# Telling a weak transistor from a leaky well

A latched CMOS structure stays on because two parasitic transistors, a pnp and an npn, feed each other's bases. The smallest supply current that keeps them on is the holding current $I_h$. Suppose a structure designed for 1.88 mA needs 2.65 mA instead. Two explanations fit equally well: the pnp gain $b_p$ has fallen from 5.6 to 1.2, or the well resistance $R_w$, which shunts the pnp's base and emitter, has fallen from 1300 to 596 Ω. An extra resistor can separate them, provided it is connected in the right place. The candidates are across $R_w$ and across $R_s$, the substrate resistance that shunts the npn.

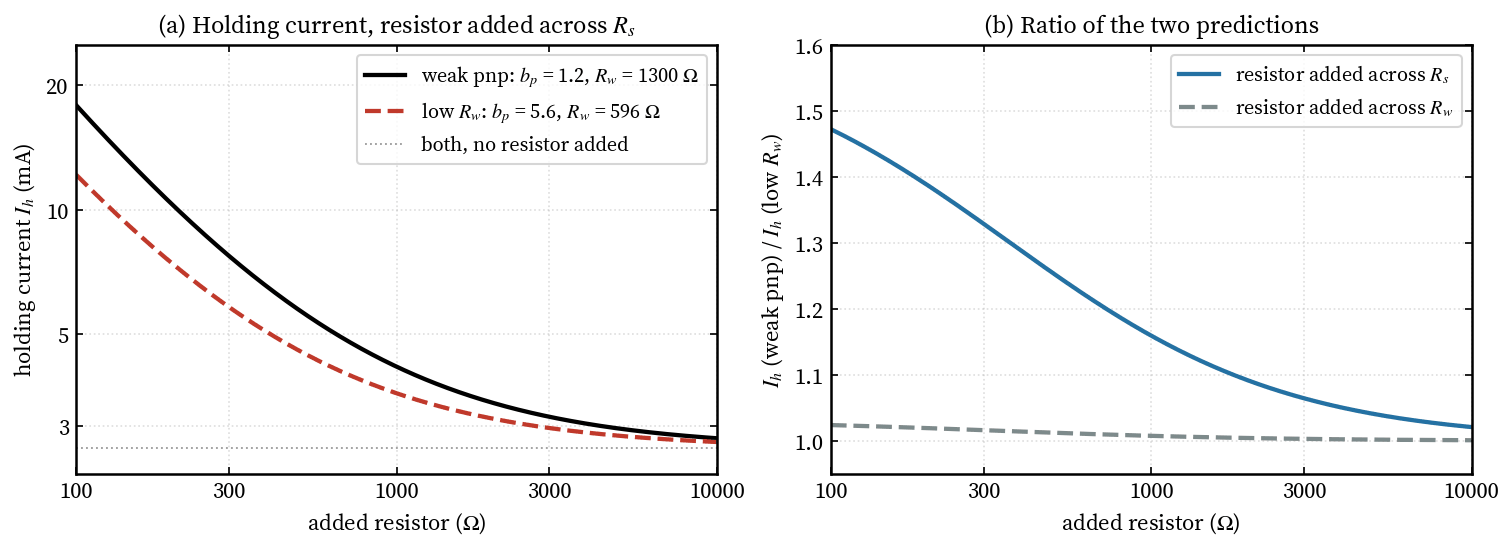

The curves come from a two-transistor model with constant gains, using values typical of bulk CMOS at 250 K. The npn gain is $b_n = 21.6$, and each conducting base-emitter junction holds $V_\text{on} = 0.80$ V.

## What an added resistor costs

Let $I_n$ and $I_p$ be the collector currents of the npn and the pnp. Each collector must supply the other transistor's base and the resistor beside it:

$$I_p = \frac{V_\text{on}}{R_s} + \frac{I_n}{b_n}, \qquad I_n = \frac{V_\text{on}}{R_w} + \frac{I_p}{b_p}.$$

The total current is $I_h = I_n + I_p$.

Now connect a resistor $R$ across $R_s$. It draws an additional current $j = V_\text{on}/R$ from the first balance and leaves the second unchanged in form. The changes therefore obey

$$\Delta I_p = j + \frac{\Delta I_n}{b_n}, \qquad \Delta I_n = \frac{\Delta I_p}{b_p}.$$

Eliminating $\Delta I_n$ and adding the two changes gives

$$\Delta I_h^{(s)} = \frac{V_\text{on}}{R}\,\frac{1 + 1/b_p}{1 - 1/(b_n b_p)}.$$

Exchanging the roles of the transistors gives the result for a resistor across $R_w$:

$$\Delta I_h^{(w)} = \frac{V_\text{on}}{R}\,\frac{1 + 1/b_n}{1 - 1/(b_n b_p)}. \qquad\blacksquare$$

Neither increment contains the original $R_s$ or $R_w$. Those resistances set the starting current, then drop out of the change. And the numerators are crossed: loading the npn's base exposes the gain of the pnp, because the pnp has to deliver the extra current and needs more base current to do so.

## Testing the result on the curves

For a resistor across $R_s$, the factor multiplying $V_\text{on}/R$ is 1.907 for the weak pnp and 1.188 for the low $R_w$. The increments should therefore stand in the ratio $1.907/1.188 = 1.61$ at every value of $R$.

Go to the left edge of panel (a), where $R = 100$ Ω. The black curve starts near 18 mA; subtracting the dotted level leaves about 15 mA. The formula gives $8.0 \times 1.907 = 15.3$ mA. Do the same with the red dashed curve, then divide the two increments. The quotient should land close to 1.6.

The $1/R$ dependence can be tested too. At 300 Ω the black increment should be one third as large, 5.1 mA, so the curve should pass through $2.65 + 5.1 \approx 7.8$ mA. Check its height above the 300 Ω tick.

Panel (b) divides total currents, including the 2.65 mA that both explanations share. This common part dilutes the contrast, which is why the blue curve lies below 1.61 even at its left end. For the grey curve, the corresponding ceiling is only 1.03: the pnp gain enters that increment solely through the small correction $1/(b_n b_p)$. These agreements check the algebra against the full model; the device itself still has to be measured.

## The measurement

The nearly useless grey curve has a use after all, as a calibration. Measure $I_h$ three times: without an added resistor, with $R$ across $R_s$, and with the same $R$ moved across $R_w$. Then form

$$Q = \frac{\Delta I_h^{(s)}}{\Delta I_h^{(w)}} = \frac{1 + 1/b_p}{1 + 1/b_n}.$$

The junction voltage, the added resistance and the loop correction all cancel. A weak pnp predicts $Q = 1.75$; a low well resistance predicts $Q = 1.13$. A value between them would suggest that both properties have changed, and with $b_n$ known, $Q$ yields $b_p$ directly.

To choose $R$, first estimate the uncertainty of a current measurement, then find where the blue curve stands well clear of 1 by comparison. Smaller resistors separate the explanations better, but they also raise the voltage needed to stay latched. At 100 Ω across $R_s$, that voltage is already about 1.16 V in the model, close to the 1.2 V supply, so there is little room to go lower.

Repeat the measurement with two or three resistors. The product $R\,\Delta I_h$ should stay constant for each position. If it drifts, the assumptions of fixed gains, fixed junction voltage or a single lumped resistance at each base need attention before $Q$ is used to choose between the explanations.

Time and hardware: the calculation behind this needed 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
